Appendix: Free-energy decay in mixed boron-interstitial clusters, limits and scaling

1. Premises and the decay law

A species s = BᵢIⱼ contains i boron atoms and j self-interstitials. Its concentration is cₛ and its reference weight is qₛ > 0, also a concentration. The hierarchy is finite, spatially uniform and closed: no species enters or leaves, and temperature, weights and rate constants are fixed. In units of k_BT per volume,

F(c) = Σₛ cₛ[ln(cₛ/qₛ) − 1], with 0 ln 0 = 0.

Let aₛ = cₛ/qₛ. For each reversible reaction r, Pᵣ is the product of the aₛ of its reactants and Qᵣ that of its products, each raised to its stoichiometric number. Detailed balance gives the net rate λᵣ(Pᵣ − Qᵣ) with λᵣ > 0. Examples are I + BI ⇌ BI₂ and BI + BI₂ ⇌ B₂I₃. Since ∂F/∂cₛ = ln aₛ, positive concentrations obey

dF/dt = −D(c), D = Σᵣ λᵣ(Pᵣ − Qᵣ) ln(Pᵣ/Qᵣ) ≥ 0.

The sign follows because Pᵣ − Qᵣ and ln(Pᵣ/Qᵣ) have the same sign.

A backward Euler step of length h from c ≥ 0 to a positive solution C satisfies C = c + hR(C), where R is the vector of reaction rates. Expanding F(c) − F(C) and using Σₛ Rₛ(C) ln(Cₛ/qₛ) = −D(C) gives

F(c) − F(C) = hD(C) + Σₛ[cₛ ln(cₛ/Cₛ) − cₛ + Cₛ].

Each bracket is non-negative and vanishes when cₛ = Cₛ. Hence F(C) < F(c) for every h > 0, unless C = c. This argument presupposes the positive solution C; the model below also supplies its existence.

2. Dimensional analysis of a three-species hierarchy

Take I + BI ⇌ BI₂ with equal concentrations u of I and BI, and concentration v of BI₂. The total boron concentration S = u + v is conserved. With k the capture constant and K = q_I q_BI/q_BI₂,

du/dt = −k(u² − Kv).

The five quantities h, k, K, S and initial u involve two dimensions, concentration and time, so three groups remain:

θ = kSh, κ = K/S, x = u/S.

Apart from a constant, F/S equals

φ(x) = 2x ln x + (1−x) ln(1−x) − x(1 + ln κ),

with φ′(x) = ln[x²/(κ(1−x))]. The scaled rate is r(x) = x² − κ(1−x). Equilibrium and its relaxation rate are

xₑ = (ρ − κ)/2, ρ = r′(xₑ) = √(κ² + 4κ).

Let d = x − xₑ before the step and z = y − xₑ after it, where y is the new value of x. Backward Euler becomes

θz² + (1 + θρ)z = d,
z = 2d/[1 + θρ + √((1 + θρ)² + 4θd)].

In terms of y, the quadratic is θy² + (1 + θκ)y − (x + θκ) = 0. For x in [0, 1] its roots have opposite signs, apart from the trivial case x = κ = 0, which κ > 0 excludes. At y = 1 its left side is 1 + θ − x > 0. Thus one root lies between 0 and 1 for every θ > 0.

3. Small and large time steps

For 0 < x < 1 and θ → 0,

y = x − θr + θ²rr′ + O(θ³),
φ(x) − φ(y) = θrφ′ − θ²[rr′φ′ + r²φ″/2] + O(θ³),

with all functions taken at x. The continuous solution lowers φ by more than this step does, the difference being θ²r′rφ′/2 to leading order.

The ordering holds for every θ. If x > xₑ, r falls along the continuous solution X(θ), so x − X > θr(X). Since y + θr(y) = x and r increases, X < y. The inequalities reverse for x < xₑ. In both cases X is nearer equilibrium, and φ has its minimum there.

For θ → ∞,

z = d/(θρ) − d(ρ + d)/(θ²ρ³) + O(θ⁻³),
φ(y) − φ(xₑ) = d²/(2ρxₑ²θ²) + O(θ⁻³).

The continuous solution instead has

X − xₑ = ρd e^(−ρθ)/[ρ + d(1 − e^(−ρθ))].

Its free-energy excess therefore decays as e^(−2ρθ), whereas the excess left by one backward Euler step decays as θ⁻².

4. Small and large departures from equilibrium

For d → 0 at fixed θ,

z = d/(1 + θρ) − θd²/(1 + θρ)³ + O(d³).

The crossover between small and large steps is then θ = 1/ρ. For d > 0, the ratio 4θd/(1 + θρ)² of the terms under the square root is largest at θ = 1/ρ, where it equals d/ρ. If d > ρ, the ratio therefore passes through 1 at two crossovers:

θ₁ = [√d − √(d − ρ)]²/ρ², θ₂ = [√d + √(d − ρ)]²/ρ².

Their geometric mean is 1/ρ. When θ₁ ≪ θ ≪ θ₂,

z ≈ √(d/θ) − (1 + θρ)/(2θ).

The relative size of the correction is smallest at θ = 1/ρ, where it equals √(ρ/d). For d < 0, |d| ≤ xₑ < ρ/2. Then 4θ|d|/(1 + θρ)² < 1/2, and no square-root regime appears.

The ends of the composition range need separate small-step limits because φ′ diverges there:

x = 1: φ(1) − φ(y) ≈ θ[1 − ln(κθ)],
x = 0: φ(0) − φ(y) ≈ θκ[2 − ln κ − 2 ln θ].

These replace the regular expansion when the initially scarce species is outweighed by the amount made in the step. The crossovers are 1 − x = θ near x = 1 and x = θκ near x = 0.

5. Tight and weak binding

Start without BI₂, x = 1. The total available decrease is

Δ = φ(1) − φ(xₑ) = −1 + xₑ − 2 ln xₑ.

Tight binding, κ → 0:
xₑ ≈ √κ − κ/2,
Δ ≈ −ln κ − 1 + 2√κ,
h₁ ≈ (1 + 2√κ)/(4kS),
h₂ ≈ (1 − 2√κ)/(kK).

Here hᵢ = θᵢ/(kS). To leading order the first crossover time scales as 1/S and the second is independent of S.

Weak binding, κ → ∞:
xₑ ≈ 1 − 1/κ + 2/κ²,
Δ ≈ 1/κ − 1/κ²,
h_c = 1/(kSρ) ≈ (1 − 2/κ)/(kK).

The two-crossover regime ends at d = ρ. Using κ = xₑ²/(1 − xₑ), this condition becomes 2xₑ² − 4xₑ + 1 = 0. Its root below 1 gives κ* = 3/√2 − 2. Smaller κ gives two crossovers, larger κ one.

6. Numbers at 850 °C

The model sets K = Nₛ exp(−E_b/k_BT) and k = 4πaD, where a is a capture radius and D the sum of the reactants' diffusivities. The assumed parameters are Nₛ = 5 × 10²² cm⁻³, E_b = 1.5 eV, a = 0.5 nm, D = 10⁻⁹ cm²/s and S = 10¹⁸ cm⁻³. The initial state is x = 1. All results below belong to this model.

K = 9.29 × 10¹⁵ cm⁻³
κ = 0.00929
xₑ = 0.0919
1/(kS) = 1.59 ms
h₁ = 0.492 ms
h₂ = 138 ms
Δ = 3.87

Here d/ρ = 4.70, so two crossovers exist. At the centre of the intermediate regime the relative correction to z is 0.46. At fixed S, the number of crossovers changes at E_b = 1.25 eV; at fixed E_b, it changes at S = 7.66 × 10¹⁶ cm⁻³.

Three single steps, one in each range, give these decreases of F/S:

h = 0.01 ms: backward Euler 0.066733, continuous solution 0.067110
h = 10 ms: backward Euler 3.4509, continuous solution 3.8290
h = 1000 ms: backward Euler 3.8661, continuous solution 3.8666

Every backward Euler decrease is positive and smaller than its continuous counterpart. The sign of the free-energy change therefore holds at all three steps, while the amount of decay depends on θ, κ and x.

At which step lengths does a single backward Euler step fall furthest short of the continuous decay? The decrease of F/S from x = 1 is plotted against h for both, at 850 °C with S = 10¹⁸ cm⁻³ and E_b = 1.5 eV held fixed. The gap is widest between h₁ and h₂ and closes towards both shorter and longer steps.

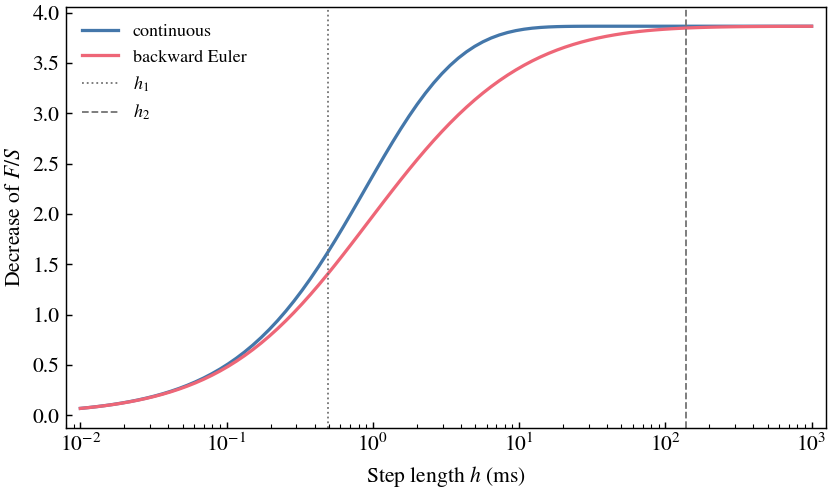

